# No one-photon phase control, and the pump–dump amplitude

## 1. Premises and conventions

**P1. Closed system.** The Hamiltonian is

$$H(t)=H_0-\mu E(t).$$

Here $\mu$ is the dipole component along a fixed polarisation. The field $E(t)$ is real, classical and prescribed. It vanishes for $t\to\pm\infty$ fast enough for the time integrals below to converge.

**P2. Two electronic manifolds.** $H_0=H_g\oplus H_e$ has discrete orthonormal eigenstates with energies $\varepsilon_k$. Labels $i,f$ belong to the ground manifold $g$, labels $n,m$ to the excited manifold $e$, and $k,l$ to either. Define

$$\omega_{kl}=\frac{\varepsilon_k-\varepsilon_l}{\hbar},\qquad \mu_{kl}=\langle k|\mu|l\rangle=\mu_{lk}^* .$$

The dipole connects $g$ with $e$ and has no elements within a manifold. For the states $i,f$ considered, $\omega_{ni}>0$ and $\omega_{nf}>0$.

**P3. Stationary start.** Before the field arrives, the system is in an eigenstate $|i\rangle$ of $H_0$.

**P4. Weak field.** Each transition amplitude is kept to its lowest non-vanishing order in $E$. "Final" means $t\to\infty$.

**Fourier convention.**

$$\tilde E(\omega)=\int_{-\infty}^{\infty}E(t)\,e^{i\omega t}\,dt,\qquad E(t)=\frac1{2\pi}\int_{-\infty}^{\infty}\tilde E(\omega)\,e^{-i\omega t}\,d\omega .$$

Since $E$ is real, $\tilde E(-\omega)=\tilde E^*(\omega)$, so the positive frequencies fix the field. For $\omega>0$ write

$$\tilde E(\omega)=|\tilde E(\omega)|\,e^{i\Phi(\omega)} .$$

$|\tilde E|^2$ is the power spectrum and $\Phi$ the spectral phase. Replacing $E(t)$ by $E(t-\tau)$ multiplies $\tilde E$ by $e^{i\omega\tau}$. Accordingly $\Phi'(\omega)$ is called the group delay and $\Phi''(\omega)$ the chirp; positive chirp delays the higher frequencies. *Phase control* means a change of an outcome under a change of $\Phi$ at fixed $|\tilde E|$.

## 2. Perturbation series

Expand the state as

$$|\psi(t)\rangle=\sum_k a_k(t)\,e^{-i\varepsilon_kt/\hbar}|k\rangle .$$

Insert this in $i\hbar\,\partial_t|\psi\rangle=H|\psi\rangle$. The terms with $H_0$ cancel, and projection on $\langle k|$ gives

$$\dot a_k=\frac{i}{\hbar}E(t)\sum_l\mu_{kl}\,e^{i\omega_{kl}t}\,a_l . \tag{1}$$

Write $a_k=a_k^{(0)}+a_k^{(1)}+\dots$, with $a_k^{(r)}$ of order $E^r$. By P3, $a_k^{(0)}=\delta_{ki}$, and all higher orders vanish at $t\to-\infty$. Equating orders in (1) and integrating,

$$a_k^{(r+1)}(t)=\frac{i}{\hbar}\sum_l\mu_{kl}\int_{-\infty}^{t}E(t')\,e^{i\omega_{kl}t'}\,a_l^{(r)}(t')\,dt' . \tag{2}$$

By P2 each application of (2) changes the manifold. Excited amplitudes therefore consist of odd orders, and ground amplitudes of even orders. Excited populations begin at order $E^2$. The population of a ground level $f\ne i$ begins at order $E^4$.

## 3. First order: no phase control

Put $r=0$ in (2):

$$a_n^{(1)}(t)=\frac{i}{\hbar}\,\mu_{ni}\int_{-\infty}^{t}E(t')\,e^{i\omega_{ni}t'}\,dt' . \tag{3}$$

For $t\to\infty$ the integral is the Fourier transform at the transition frequency:

$$a_n^{(1)}=\frac{i}{\hbar}\,\mu_{ni}\,\tilde E(\omega_{ni}) . \tag{4}$$

The spectral phase enters (4) as the single factor $e^{i\Phi(\omega_{ni})}$, which drops out of the modulus. The final population is

$$\boxed{P_n=\frac{|\mu_{ni}\,\tilde E(\omega_{ni})|^2}{\hbar^2}} \tag{5}$$

**Under P1–P4, two fields with the same power spectrum give the same final excited populations.** The total $P_e=\sum_nP_n$ shares this property. So does the population left in $|i\rangle$, which by conservation of the norm is $1-P_e$ through order $E^2$.

### Observables

The field leaves in the excited manifold the packet $e^{-iH_et/\hbar}|\chi\rangle$, where

$$|\chi\rangle=\frac{i}{\hbar}\sum_n\mu_{ni}\,\tilde E(\omega_{ni})\,|n\rangle,\qquad \langle\chi|\chi\rangle=P_e . \tag{6}$$

For an observable $O$ acting within that manifold, the expectation value after the pulse is

$$\langle O\rangle=\frac1{\hbar^2}\sum_{n,m}\mu_{ni}^*\,O_{nm}\,\mu_{mi}\,\tilde E^*(\omega_{ni})\,\tilde E(\omega_{mi})\,e^{i\omega_{nm}t} . \tag{7}$$

Suppose $[O,H_e]=0$. The matrix element of the commutator is $(\varepsilon_m-\varepsilon_n)O_{nm}$, so $O_{nm}=0$ unless $\varepsilon_n=\varepsilon_m$. In each surviving term the two field factors combine into $|\tilde E(\omega_{ni})|^2$. Hence no conserved observable of the excited manifold is subject to phase control, with or without degeneracy. For two degenerate levels the field cancels from the branching ratio altogether: $P_n/P_m=|\mu_{ni}/\mu_{mi}|^2$.

Suppose instead that $O$ connects excited levels of different energy. Those terms of (7) carry the factor $e^{i[\Phi(\omega_{mi})-\Phi(\omega_{ni})]}$. The spectral phase thus shapes the moving packet while its level populations stay fixed.

### Other initial states

For an incoherent mixture of ground eigenstates with weights $w_i$, the density operator evolves linearly, so

$$P_n=\frac1{\hbar^2}\sum_iw_i\,|\mu_{ni}|^2\,|\tilde E(\omega_{ni})|^2 .$$

This too is independent of $\Phi$.

For a superposition $c_1|i_1\rangle+c_2|i_2\rangle$ of two different energies, the amplitudes (4) add:

$$P_n=\frac1{\hbar^2}\left|c_1\mu_{ni_1}\tilde E(\omega_{ni_1})+c_2\mu_{ni_2}\tilde E(\omega_{ni_2})\right|^2 .$$

The cross term contains $\Phi(\omega_{ni_1})-\Phi(\omega_{ni_2})$. Two frequencies now lead to the same final state and interfere. P3 removes this second path.

## 4. The phase-locked pair

Take a pulse $E_1$ and a copy of it, delayed by $\tau$ and shifted in phase by $\varphi$. The sign of $\varphi$ is fixed by

$$\tilde E(\omega)=\tilde E_1(\omega)\left[1+e^{i(\omega\tau-\varphi)}\right],\qquad\omega>0 . \tag{8}$$

Equation (4) is linear in the field, so the two pulses may overlap. The power spectrum of the pair is

$$|\tilde E(\omega)|^2=|\tilde E_1(\omega)|^2\left\{2+2\,\mathrm{Re}\left[e^{i\varphi}e^{-i\omega\tau}\right]\right\} . \tag{9}$$

Let $P_e^{\rm single}$ be the total excited population produced by $E_1$ alone. Define the normalised weights

$$p_n=\frac{|\mu_{ni}\,\tilde E_1(\omega_{ni})|^2}{\hbar^2P_e^{\rm single}},\qquad\sum_np_n=1 .$$

Insert (9) in (5) and sum over $n$:

$$\boxed{R(\tau,\varphi)\equiv\frac{P_e^{\rm pair}}{P_e^{\rm single}}=2+2\,\mathrm{Re}\left[e^{i\varphi}C(\tau)\right]} \tag{10}$$

where

$$C(\tau)=\sum_np_n\,e^{-i\omega_{ni}\tau}=\frac{\langle\chi_1|e^{-i(H_e-\varepsilon_i)\tau/\hbar}|\chi_1\rangle}{\langle\chi_1|\chi_1\rangle} . \tag{11}$$

The second form follows on inserting (6) for the packet $|\chi_1\rangle$ made by $E_1$. Thus $C$ is the normalised autocorrelation function of that packet, with energies measured from $\varepsilon_i$.

Consequences:

- $C(0)=1$, and $|C|\le1$ by the triangle inequality. As $\varphi$ varies, $R$ sweeps the interval from $2-2|C|$ to $2+2|C|$, which lies between 0 and 4.
- Four phases determine $C$, since $R(\tau,0)-R(\tau,\pi)=4\,\mathrm{Re}\,C$ and $R(\tau,3\pi/2)-R(\tau,\pi/2)=4\,\mathrm{Im}\,C$.
- The weights $p_n$ do not contain the spectral phase of $E_1$. A chirp common to both pulses leaves $C$ and $R$ unchanged.
- The dependence on $\tau$ and $\varphi$ is not phase control in the sense of Section 1. By (9), these parameters move fringes of the power spectrum across the transition frequencies. Any other field with the power spectrum (9) gives the same populations.

## 5. Second order: the pump–dump amplitude

Insert (3) in (2), take a ground level $f\ne i$, and use $\omega_{fn}=-\omega_{nf}$. The two factors $i/\hbar$ give $-1/\hbar^2$:

$$a_f^{(2)}=-\frac1{\hbar^2}\sum_n\mu_{fn}\,\mu_{ni}\,J_n , \tag{12}$$

$$J_n=\int_{-\infty}^{\infty}dt\int_{-\infty}^{t}dt'\;E(t)\,e^{-i\omega_{nf}t}\;E(t')\,e^{i\omega_{ni}t'} . \tag{13}$$

The upward step $i\to n$ occurs at $t'$, and the downward step $n\to f$ at the later time $t$.

Let the field consist of a pump and a delayed dump,

$$E(t)=E_p(t)+E_d(t-\tau).$$

Then (13) splits into four terms. In the *forward* term the pump acts at $t'$ and the dump at $t$. In the *reverse* term their roles are exchanged. In the two *single-pulse* terms one pulse acts twice. The forward and reverse terms change sign under $E_d\to-E_d$, and the single-pulse terms do not. The part of $a_f^{(2)}$ that is odd in $E_d$ is the pump–dump amplitude.

**P5. Separated pulses.** The pump has ended before the dump begins.

The reverse term then vanishes, because its integrand is zero throughout $t'<t$. The integrand of the forward term is zero throughout $t'>t$, so its inner integral may be extended to $+\infty$. The double integral factorises. The pump factor is $\tilde E_p(\omega_{ni})$. With $s=t-\tau$, the dump factor is

$$\int E_d(t-\tau)\,e^{-i\omega_{nf}t}\,dt=e^{-i\omega_{nf}\tau}\int E_d(s)\,e^{-i\omega_{nf}s}\,ds=e^{-i\omega_{nf}\tau}\,\tilde E_d^*(\omega_{nf}).$$

The pump–dump amplitude is therefore

$$\boxed{\mathcal A_f(\tau)=-\frac1{\hbar^2}\sum_n\mu_{fn}\,\tilde E_d^*(\omega_{nf})\,e^{-i\omega_{nf}\tau}\,\tilde E_p(\omega_{ni})\,\mu_{ni}} \tag{14}$$

When the single-pulse terms vanish, the final population of $f$ is $|\mathcal A_f|^2$. Section 6 bounds those terms for Gaussian pulses.

### Wave-packet form

Let $|\chi_p\rangle$ be the packet (6) that the pump makes from $|i\rangle$. Let $|\chi_d\rangle$ be the packet that the undelayed dump would make from $|f\rangle$. Since $e^{-i\omega_{nf}\tau}=e^{i\varepsilon_f\tau/\hbar}e^{-i\varepsilon_n\tau/\hbar}$, equation (14) reads

$$\mathcal A_f(\tau)=-e^{i\varepsilon_f\tau/\hbar}\,\langle\chi_d|e^{-iH_e\tau/\hbar}|\chi_p\rangle . \tag{15}$$

This is a cross-correlation of two packets. In the autocorrelation (11) the spectral phase cancels between bra and ket. In (15) the bra and ket carry separate phases.

### Impulsive limit

Suppose each spectrum has a constant complex value, $\tilde E_p$ or $\tilde E_d$, over all levels with $\mu_{fn}\mu_{ni}\ne0$. The field factors leave the sum. The remainder contains $\sum_n|n\rangle e^{-i\varepsilon_n\tau/\hbar}\langle n|=e^{-iH_e\tau/\hbar}$, so

$$\boxed{\mathcal A_f(\tau)=-\frac{\tilde E_d^*\,\tilde E_p}{\hbar^2}\,e^{i\varepsilon_f\tau/\hbar}\,\langle f|\mu\,e^{-iH_e\tau/\hbar}\,\mu|i\rangle} \tag{16}$$

From right to left, the matrix element describes excitation, free motion under $H_e$ for a time $\tau$, and return to $|f\rangle$. It depends on the delay. Chirp makes the spectra vary from level to level, and so enters through the field factors of (14).

### Phase dependence

Write (14) as $\mathcal A_f=-\sum_n\gamma_ne^{i\theta_n}$, with

$$\gamma_n=\frac{|\mu_{fn}\,\mu_{ni}\,\tilde E_d(\omega_{nf})\,\tilde E_p(\omega_{ni})|}{\hbar^2},$$

$$\theta_n=\arg(\mu_{fn}\mu_{ni})+\Phi_p(\omega_{ni})-\Phi_d(\omega_{nf})-\omega_{nf}\tau .$$

Then

$$|\mathcal A_f|^2=\sum_n\gamma_n^2+2\sum_{n<m}\gamma_n\gamma_m\cos(\theta_n-\theta_m) . \tag{17}$$

The two power spectra fix the $\gamma_n$. The delay and the spectral phases act on the differences $\theta_n-\theta_m$. They cancel from a difference between degenerate levels, so control of $|\mathcal A_f|^2$ requires at least two contributing levels of different energy.

The triangle inequality gives $|\mathcal A_f|\le\sum_n\gamma_n$, with equality when all contributing $\theta_n$ agree modulo $2\pi$. For non-degenerate levels a suitable $\Phi_p$ reaches this maximum. By (5), that choice changes none of the excited populations left by the pump.

## 6. Chirped Gaussian pulses

For $j=p,d$ write $E_j=\mathcal E_j+\mathcal E_j^*$, with

$$\tilde{\mathcal E}_j(\omega)=W\exp\left[-\tfrac12q_j(\omega-\omega_j)^2\right],\qquad q_j=T^2-i\beta_j . \tag{18}$$

The pulses share the real amplitude $W>0$ and the width parameter $T$. They have carrier frequencies $\omega_j$ and chirps $\beta_j$. The modulus of (18) does not contain $\beta_j$.

**P6. Rotating-wave approximation.** In an upward step $E$ is replaced by $\mathcal E$, and in a downward step by $\mathcal E^*$. In (5) and (14) this replaces $\tilde E$ by $\tilde{\mathcal E}$.

The inverse transform of (18) is a Gaussian integral with $\mathrm{Re}\,q_j>0$. With the principal square root,

$$\mathcal E_j(t)=\frac{W}{\sqrt{2\pi q_j}}\exp\left(-\frac{t^2}{2q_j}-i\omega_jt\right).$$

For $\beta_j=0$ the real field is $E_0\,e^{-t^2/2T^2}\cos\omega_jt$, where $W=\sqrt{\pi/2}\,E_0T$. For any chirp, $\mathrm{Re}(1/q_j)=T^2/|q_j|^2$, so

$$|\mathcal E_j(t)|=\frac{W\,e^{-t^2/2T_j^2}}{\sqrt{2\pi TT_j}},\qquad T_j=\frac{|q_j|}{T}=\sqrt{T^2+\frac{\beta_j^2}{T^2}} . \tag{19}$$

Tune the carriers to two-photon resonance, $\omega_p-\omega_d=\omega_{fi}$. Both steps then have the same detuning,

$$\Delta_n=\omega_{ni}-\omega_p=\omega_{nf}-\omega_d .$$

Because $q_p+q_d^*=2T^2-i(\beta_p-\beta_d)$, equation (14) becomes

$$\mathcal A_f=-\frac{W^2}{\hbar^2}\,e^{-i\omega_d\tau}\sum_n\mu_{fn}\mu_{ni}\exp\left[-T^2\Delta_n^2+\frac i2(\beta_p-\beta_d)\Delta_n^2-i\Delta_n\tau\right]. \tag{20}$$

The chirps enter through their difference. Equal chirps cancel.

### Bound on the omitted terms

Gaussians have tails, so P5 is now replaced by a bound on $a_f^{(2)}-\mathcal A_f$, with $\mathcal A_f$ given by (20).

*Overlap.* Factorising the forward term adds an integral over the region where the dump acts before the pump. The reverse term is an integral over that same region. Each is bounded in modulus by the integral of the product of the envelopes (19) over the region.

The envelopes have areas $W\sqrt{T_j/T}$. Once normalised, they give the time difference, dump minus pump, a Gaussian distribution of mean $\tau$ and variance $T_p^2+T_d^2$. Its weight at negative values is $\frac12\operatorname{erfc}\big[\tau/\sqrt{2(T_p^2+T_d^2)}\big]$. Each of the two integrals is at most this weight times the product of the areas.

*Single-pulse terms.* Put $t'=t-u$ in (13) and use $\omega_{ni}-\omega_{nf}=\omega_{fi}$. Up to a phase factor from the delay, the term of pulse $j$ is $\int_0^\infty e^{-i\omega_{ni}u}K_j(u)\,du$, where

$$K_j(u)=\int\mathcal E_j^*(t)\,\mathcal E_j(t-u)\,e^{i\omega_{fi}t}\,dt=\int\frac{d\omega}{2\pi}\,\tilde{\mathcal E}_j(\omega)\,\tilde{\mathcal E}_j^*(\omega-\omega_{fi})\,e^{i\omega u}.$$

With $x=\omega-\omega_j-\omega_{fi}/2$, the exponents of the two spectra add to $-T^2x^2-T^2\omega_{fi}^2/4+i\beta_j\omega_{fi}x$. Integration over $x$ gives

$$|K_j(u)|=\frac{W^2}{2\sqrt\pi\,T}\,e^{-T^2\omega_{fi}^2/4}\exp\left[-\frac{(u+\beta_j\omega_{fi})^2}{4T^2}\right].$$

The integral of $|K_j|$ over all real $u$ is $W^2e^{-T^2\omega_{fi}^2/4}$. This bounds each single-pulse term, whatever the chirp.

Adding the two overlap bounds and the two single-pulse bounds,

$$|a_f^{(2)}-\mathcal A_f|\le\frac{W^2}{\hbar^2}\,B\sum_n|\mu_{fn}\mu_{ni}| , \tag{21}$$

$$B=\frac{\sqrt{T_pT_d}}{T}\operatorname{erfc}\frac{\tau}{\sqrt{2(T_p^2+T_d^2)}}+2\,e^{-T^2\omega_{fi}^2/4} . \tag{22}$$

## 7. Illustration: a model of Li₂ A-state excitation

### Model

The molecule is held along the polarisation and has one vibrational coordinate. Each atom has mass 7 amu, and the reduced mass $m_r$ is half of that. The X state ($g$) and the A state ($e$) are modelled as harmonic wells of equal frequency $\Omega$, joined by a constant transition dipole $\mu_0$. The following parameters are assumed, and all results below belong to this model.

| Assumed parameter | Value |
|---|---|
| Vibrational wavenumber $\Omega/2\pi c$ | 250 cm⁻¹ |
| Band origin $\omega_{00}/2\pi c$ | 14000 cm⁻¹ |
| Outward displacement $d$ of the A well | 0.4 Å |
| Transition dipole $\mu_0$ | 8 D |

With $b$ the lowering operator of the X well and energies measured from its lowest level,

$$H_g=\hbar\Omega\,b^\dagger b,\qquad H_e=\hbar\omega_{00}+\hbar\Omega\,(b^\dagger-\lambda)(b-\lambda),\qquad\lambda=d\sqrt{\frac{m_r\Omega}{2\hbar}} .$$

The Huang–Rhys factor $S=\lambda^2$ is 2.08. The vibrational period $T_v=2\pi/\Omega$ is 133 fs. The initial state is $|0_g\rangle$, and $n$ and $f$ now count vibrational quanta.

### Matrix elements

Since $b|0_g\rangle=0$, the initial state is an eigenstate of $b-\lambda$ with eigenvalue $-\lambda$. It is thus a coherent state of the A well:

$$\langle n_e|0_g\rangle=e^{-S/2}\,\frac{(-\lambda)^n}{\sqrt{n!}} .$$

Apart from the common factor $e^{-i\omega_{00}\tau}$, propagation multiplies component $n$ by $z^n$, where $z=e^{-i\Omega\tau}$. The resulting state has eigenvalue $-\lambda z$ of $b-\lambda$, hence eigenvalue $\lambda(1-z)$ of $b$. Its overlap with $|0_g\rangle$ is $\sum_ne^{-S}(Sz)^n/n!=e^{-S(1-z)}$.

Define $F_n=\langle f_g|n_e\rangle\langle n_e|0_g\rangle$, so that $\mu_{fn}\mu_{ni}=\mu_0^2F_n$. Using $\langle f_g|=\langle0_g|b^f/\sqrt{f!}$,

$$M(z)\equiv\sum_nF_nz^n=\frac{[\lambda(1-z)]^f}{\sqrt{f!}}\,e^{-S(1-z)} . \tag{23}$$

The impulsive matrix element in (16) is $\mu_0^2e^{-i\omega_{00}\tau}M(z)$. Since $|1-z|^2=2\,\mathrm{Re}(1-z)=4\sin^2(\Omega\tau/2)$, the values $|M|^2$ form a Poisson distribution in $f$ with mean $4S\sin^2(\Omega\tau/2)$. This mean peaks at half-integer multiples of $T_v$, where it equals 8.30. Choose the target $f=8$.

Expanding the binomial and the exponential in (23) and collecting $z^n$,

$$F_n=e^{-S}\,\frac{S^{f/2}}{\sqrt{f!}}\sum_{k=0}^{\min(n,f)}(-1)^k\binom fk\frac{S^{n-k}}{(n-k)!} . \tag{24}$$

### Pulses

Take the pulses (18) with $T$ = 15 fs and an unchirped peak field $E_0$ = 10⁷ V/m. Set $\omega_p=\omega_{00}+2\Omega$ and $\omega_d=\omega_{00}-6\Omega$, corresponding to 14500 cm⁻¹ and 12500 cm⁻¹. Then $\omega_p-\omega_d=8\Omega=\omega_{fi}$ and $\Delta_n=(n-2)\Omega$. The dimensionless coupling $\eta=\mu_0W/\hbar$ is 0.0476. Sums below are evaluated over $n=0,\dots,15$.

### First order

For the pump alone, (5) gives

$$P_e=\eta^2\sum_ne^{-S}\,\frac{S^n}{n!}\,e^{-T^2\Delta_n^2} .$$

Its value is 0.00130 for every chirp $\beta_p$. The weights $p_n$ are the normalised terms of this sum.

For a phase-locked pair of pump pulses at an integer multiple of $T_v$, all terms of (11) are in phase. Then $|C|=1$, and $R$ sweeps from 0 to 4 with $\varphi$. At a half-integer multiple, $|C|=|\sum_n(-1)^np_n|$ is 0.0496, and $R$ sweeps from 1.90 to 2.10. Neither range depends on the common chirp.

### Second order

Leave the dump unchirped, $\beta_d=0$. Equation (20) becomes $\mathcal A_f=-\eta^2e^{-i\omega_d\tau}G$, with

$$G=\sum_nF_n\exp\left[-(\Omega T)^2(n-2)^2+i\pi\frac{\beta_p}{\beta_*}(n-2)^2-2\pi i\,\frac{\tau}{T_v}(n-2)\right], \tag{25}$$

where $\beta_*=2\pi/\Omega^2$ equals 2830 fs². The last three columns of the table list $|G|$.

| $\beta_p/\beta_*$ | $T_p$ (fs) | $\tau=10\,T_v$ | $\tau=10\tfrac14\,T_v$ | $\tau=10\tfrac12\,T_v$ |
|---|---|---|---|---|
| 0 | 15 | 0.0263 | 0.161 | 0.300 |
| 1/4 | 49.5 | 0.111 | 0.131 | 0.266 |
| 1/2 | 95.6 | 0.213 | 0.0962 | 0.213 |
| 1 | 189 | 0.300 | 0.161 | 0.0263 |

The Cauchy–Schwarz inequality gives $\sum_n|F_n|\le1$. By (21), each entry therefore differs from $|a_f^{(2)}|/\eta^2$ by at most $B$. According to (22), $B$ grows with $T_p$ and falls with $\tau$. Its largest value in the table, at $\beta_p=\beta_*$ and $\tau=10\,T_v$, is 6.8 × 10⁻⁴.

**Delay.** Without chirp, the pump–dump yield $|\mathcal A_f|^2=\eta^4|G|^2$ is 3.54 × 10⁻⁹ at $10\,T_v$ and 4.62 × 10⁻⁷ at $10\tfrac12\,T_v$. Half a period of delay raises it by a factor of 131.

**Chirp.** An integer and its square have the same parity. At $\beta_p=\beta_*$ the chirp factor in (25) is therefore $(-1)^n$, which is also the factor produced by an extra delay of $T_v/2$. This chirp exchanges the two yields. At the fixed delay $10\tfrac12\,T_v$ it lowers the pump–dump yield from 4.62 × 10⁻⁷ to 3.54 × 10⁻⁹, while the pump's power spectrum and the A-state population it creates, 0.00130, stay the same.

The one-photon population $P_e$ and the pump–dump yield $|\mathcal A_f|^2$ are compared in the figure as the pump chirp grows, with $T$ = 15 fs, $f=8$ and the dump unchirped; $P_e$ is divided by its unchirped value, and both yield curves by the unchirped yield at $10\tfrac12\,T_v$. While $P_e$ stays constant, the yield falls by a factor of 131 at $\tau=10\tfrac12\,T_v$ and rises by the same factor at $\tau=10\,T_v$. The two yields cross at $\beta_p=\beta_*/2$ and have changed places at $\beta_p=\beta_*$.

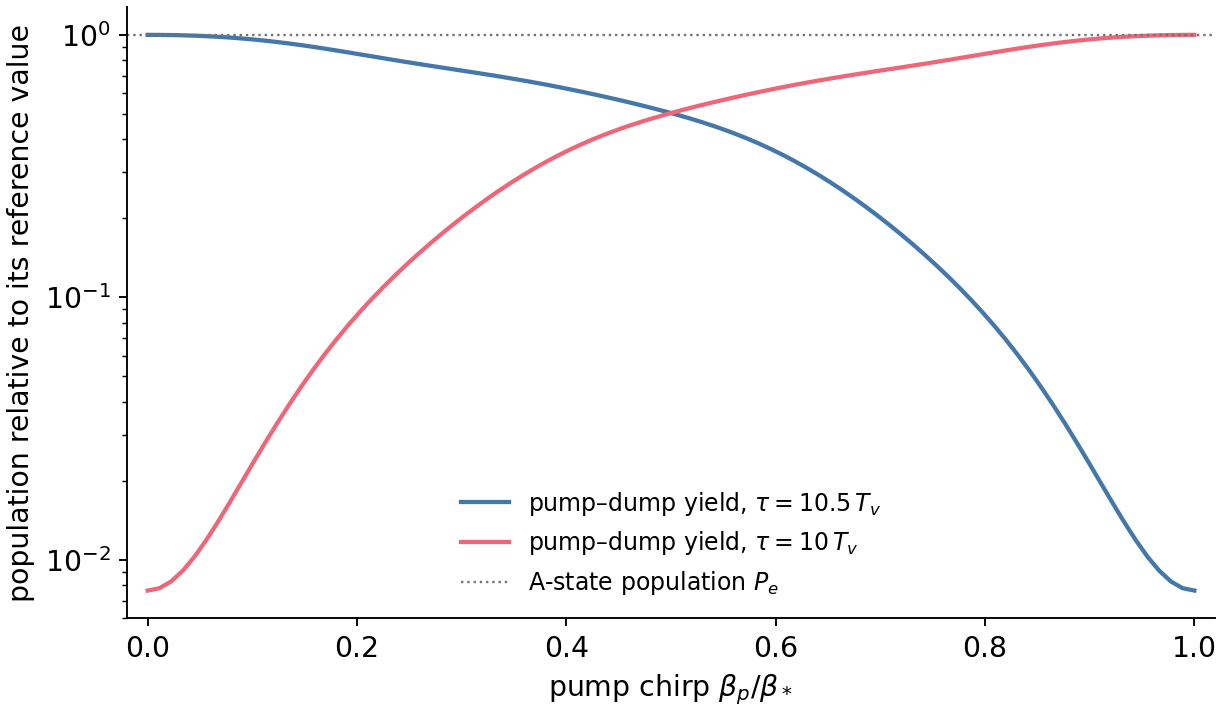

